## Appendix: Finite-Schmidt correction to the Levich equation

**Conventions and premises.** A plane disk of infinite extent lies at $z=0$ and rotates at angular velocity $\omega$ in a liquid filling $z>0$. The flow is laminar, steady and axisymmetric. The kinematic viscosity $\nu$ and the diffusivity $D$ of the reacting ion are constant, and $Sc=\nu/D$. The axial velocity $v_z$ is positive away from the disk. A supporting electrolyte carries the migration current, so the ion moves by diffusion and convection. At the limiting current its concentration is zero at the disk and $c_b$ far away. The mass-transfer coefficient $k$ is the magnitude of the molar flux into the disk divided by $c_b$. Primes denote derivatives with respect to $\zeta=z\sqrt{\omega/\nu}$.

### Problem 1. The axial velocity near the wall

With $v_r=r\omega f(\zeta)$, $v_\varphi=r\omega g(\zeta)$ and $v_z=\sqrt{\nu\omega}\,h(\zeta)$, the continuity and Navier–Stokes equations become the von Kármán system

$$h'=-2f,\qquad f''=f^2-g^2+hf',\qquad g''=2fg+hg',$$

with $f(0)=h(0)=0$, $g(0)=1$ and $f,g\to0$ at infinity. Take the solution with $f>0$ for $\zeta>0$. Its wall slopes are given data: $a=f'(0)=$ 0.510233 and $b=g'(0)=$ −0.615922. Find $h$ through order $\zeta^4$.

**Solution.** At the wall the radial equation gives

$$f''(0)=0-1+0=-1.$$

Its derivative is $f'''=2ff'-2gg'+h'f'+hf''$. Since $f$, $h$ and $h'=-2f$ vanish at the wall, $f'''(0)=-2b$. Hence

$$f=a\zeta-\frac{\zeta^2}{2}-\frac{b\,\zeta^3}{3}+O(\zeta^4).$$

Integrating $h'=-2f$ from $h(0)=0$ yields

$$h=-a\zeta^2+\frac{\zeta^3}{3}+\frac{b\,\zeta^4}{6}+O(\zeta^5).$$

The quadratic term is the inflow used in the Levich equation. The cubic term has the opposite sign and weakens that inflow.

### Problem 2. Flux as a single integral

Reduce the convective-diffusion equation to a quadrature for $k$.

**Solution.** Both boundary concentrations are uniform and $v_z$ depends on $z$ alone, so there is a solution $c=c_b\,\theta(\zeta)$. It obeys $v_z\,dc/dz=D\,d^2c/dz^2$, which in scaled form is

$$\theta''=Sc\,h\,\theta',\qquad \theta(0)=0,\quad \theta(\infty)=1.$$

This is a first-order equation for $\theta'$. Define

$$\Phi(\zeta)=-\int_0^\zeta h(t)\,dt=\frac{a\zeta^3}{3}-\frac{\zeta^4}{12}-\frac{b\,\zeta^5}{30}+O(\zeta^6).$$

Then $\theta'=\theta'(0)\,e^{-Sc\,\Phi}$. A second integration and the condition at infinity give

$$\frac{1}{\theta'(0)}=I(Sc)=\int_0^\infty e^{-Sc\,\Phi(\zeta)}\,d\zeta .$$

The integral is finite. Because $h'=-2f<0$, the function $h$ is negative and decreasing for $\zeta>0$, so $\Phi$ grows at least linearly.

The wall flux has magnitude $D\,c_b\,\theta'(0)\sqrt{\omega/\nu}$. Dividing it by $c_b\sqrt{\nu\omega}$ gives

$$\frac{k}{\sqrt{\nu\omega}}=\frac{1}{Sc\;I(Sc)}.$$

### Problem 3. The leading term

Evaluate $k$ with the first term of $\Phi$ alone.

**Solution.** Set

$$\zeta=s\,\varepsilon\,\xi,\qquad s=\left(\frac{3}{a}\right)^{1/3},\qquad \varepsilon=Sc^{-1/3}.$$

Then $Sc\,a\zeta^3/3=\xi^3$, and

$$I_0=s\,\varepsilon\int_0^\infty e^{-\xi^3}d\xi=s\,\varepsilon\,\Gamma(4/3).$$

Since $1/(Sc\,\varepsilon)=Sc^{-2/3}$,

$$\frac{k_0}{\sqrt{\nu\omega}}=K_0\,Sc^{-2/3},\qquad K_0=\frac{1}{s\,\Gamma(4/3)}.$$

The coefficient is $K_0=$ 0.62045. In dimensional form this is the Levich equation,

$$k_0=K_0\,D^{2/3}\nu^{-1/6}\omega^{1/2}.$$

### Problem 4. The two correction terms

Find $I$ through relative order $\varepsilon^2$ as $Sc\to\infty$.

**Solution.** The same scaling applied to all displayed terms of $\Phi$ gives

$$Sc\,\Phi=\xi^3-u,\qquad u=\varepsilon A\xi^4+\varepsilon^2B\xi^5+O(\varepsilon^3\xi^6),$$

$$A=\frac{s^4}{12},\qquad B=\frac{b\,s^5}{30}.$$

*Why the exponential may be expanded.* Split the integral at a fixed small $\zeta=\delta$.

- Beyond $\delta$, $\Phi(\zeta)\ge\Phi(\delta)+|h(\delta)|(\zeta-\delta)$. That part is at most $e^{-Sc\,\Phi(\delta)}/(Sc\,|h(\delta)|)$, which is smaller than every power of $\varepsilon$ as $\varepsilon\to0$.
- Below $\delta$, the ratio $u/\xi^3$ is of order $\zeta$, so a small enough $\delta$ ensures $|u|\le\xi^3/2$. The remainder after the second-order terms is then bounded by $\varepsilon^3$ times a polynomial in $\xi$ times $e^{-\xi^3/2}$. Its integral is $O(\varepsilon^3)$.

Extending the retained terms back to infinity adds another exponentially small error. Therefore

$$\frac{I}{s\varepsilon}=\int_0^\infty e^{-\xi^3}\left[1+\varepsilon A\xi^4+\varepsilon^2\left(B\xi^5+\frac{A^2\xi^8}{2}\right)\right]d\xi+O(\varepsilon^3).$$

The substitution $t=\xi^3$ supplies the moments

$$\int_0^\infty \xi^m e^{-\xi^3}d\xi=\frac13\,\Gamma\!\left(\frac{m+1}{3}\right).$$

For $m=4,5,8$ they are $\Gamma(5/3)/3$, $1/3$ and $2/3$. Thus $I=s\,\varepsilon\,\Gamma(4/3)\,[1+c_1\varepsilon+c_2\varepsilon^2+O(\varepsilon^3)]$ with

$$c_1=\frac{A\,\Gamma(5/3)}{3\,\Gamma(4/3)},\qquad c_2=\frac{A^2+B}{3\,\Gamma(4/3)}.$$

The term $A^2$ is the second-order effect of the cubic velocity term, and $B$ is the first-order effect of the quartic one. Both enter at order $\varepsilon^2$. Inserting the wall slopes gives

$$\boxed{\frac{k}{\sqrt{\nu\omega}}=\frac{0.62045\;Sc^{-2/3}}{1+0.2980\,Sc^{-1/3}+0.1451\,Sc^{-2/3}+O(Sc^{-1})}}$$

Both coefficients are positive, so the denominator without its remainder exceeds 1. The Levich equation therefore overestimates $k$ relative to this two-term result.

By how much does the Levich equation overestimate $k$ at a given Schmidt number? The plot shows the excess $k_0/k-1$ against $Sc$ for the given wall slopes, with both correction terms and with the first alone, the $O(Sc^{-1})$ remainder being dropped. With both terms the excess falls from 7.1 percent at the left edge to 1.4 percent at the right edge, and the two curves draw together as $Sc$ grows.

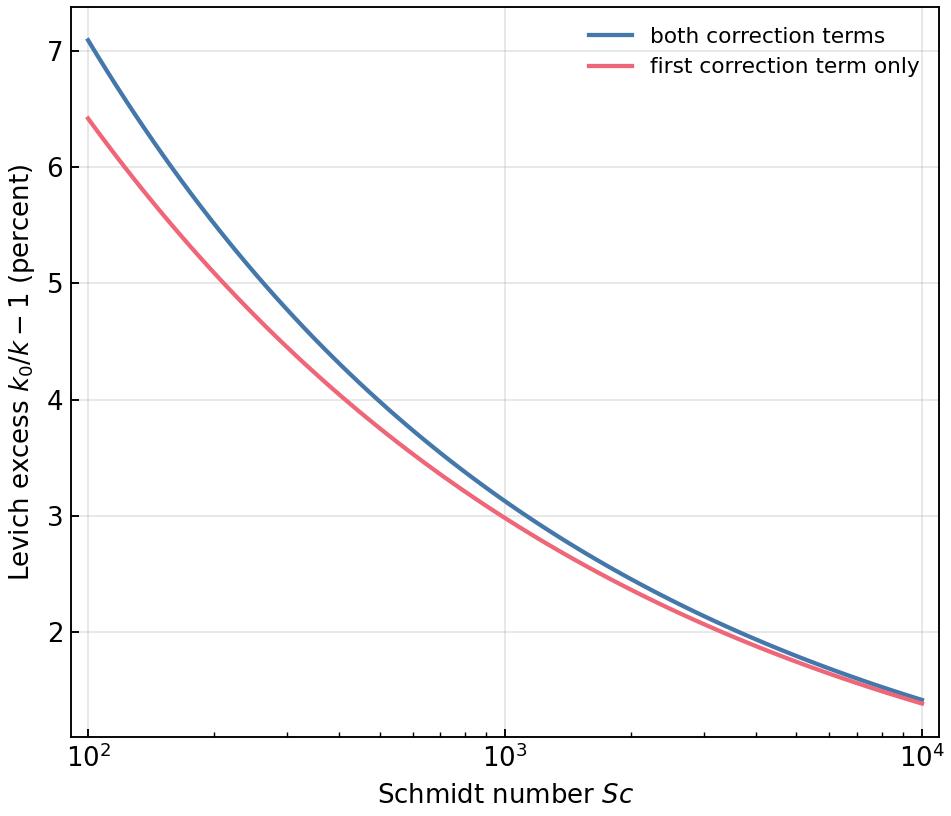

### Problem 5. Silver ions in acetonitrile

Consider a model electrolyte of the kind Ag⁺ in acetonitrile with supporting salt. Its assumed kinematic viscosity is 4.5 × 10⁻⁷ m²/s and its assumed Ag⁺ diffusivity is 1.5 × 10⁻⁹ m²/s. The bulk Ag⁺ concentration is 5 mol/m³, and the disk turns at 25 revolutions per second. Silver deposits by Ag⁺ + e⁻ → Ag at the limiting current.

(a) Find the limiting current density with and without the correction.

(b) Find the diffusivity that the Levich equation would return from the corrected current.

**Solution to (a).** The Schmidt number is $Sc=$ 300, and $\omega=2\pi\times$ (revolutions per second) $=$ 157 rad/s. Write the retained denominator as

$$Q=1+c_1Sc^{-1/3}+c_2Sc^{-2/3}.$$

Its first correction term is 0.0445, its second is 0.00324, and $Q=$ 1.048.

One electron is transferred per ion, so the magnitude of the limiting current density is $i_L=F\,k\,c_b$, where $F$ is the Faraday constant.

| Quantity | Levich equation | With correction |
|---|---|---|
| $k$ (m/s) | 1.16 × 10⁻⁴ | 1.11 × 10⁻⁴ |
| $i_L$ (A/m²) | 56.2 | 53.6 |

The Levich value is higher than the corrected one by 4.8 percent.

The expansion in $\varepsilon$ can be checked by direct quadrature. Cut $\Phi$ after its $\zeta^5$ term and integrate $e^{-Sc\,\Phi}$ numerically from $\zeta=0$ to $3$ at this Schmidt number. Then $1/(Sc\,I)=$ 0.01321, while the corrected formula gives 0.01321. The two agree to within one part in a thousand.

**Solution to (b).** Let $D_L$ be the diffusivity obtained by equating the corrected current to the Levich expression. The factors $F$, $c_b$, $\nu$ and $\omega$ cancel, leaving

$$D_L^{2/3}=\frac{D^{2/3}}{Q},\qquad D_L=D\,Q^{-3/2}.$$

For the model electrolyte $D_L=$ 1.40 × 10⁻⁹ m²/s, which is 6.8 percent below the assumed diffusivity. The power $3/2$ makes the fractional error in the inferred diffusivity larger than the fractional reduction of the current, $1-1/Q=$ 4.6 percent.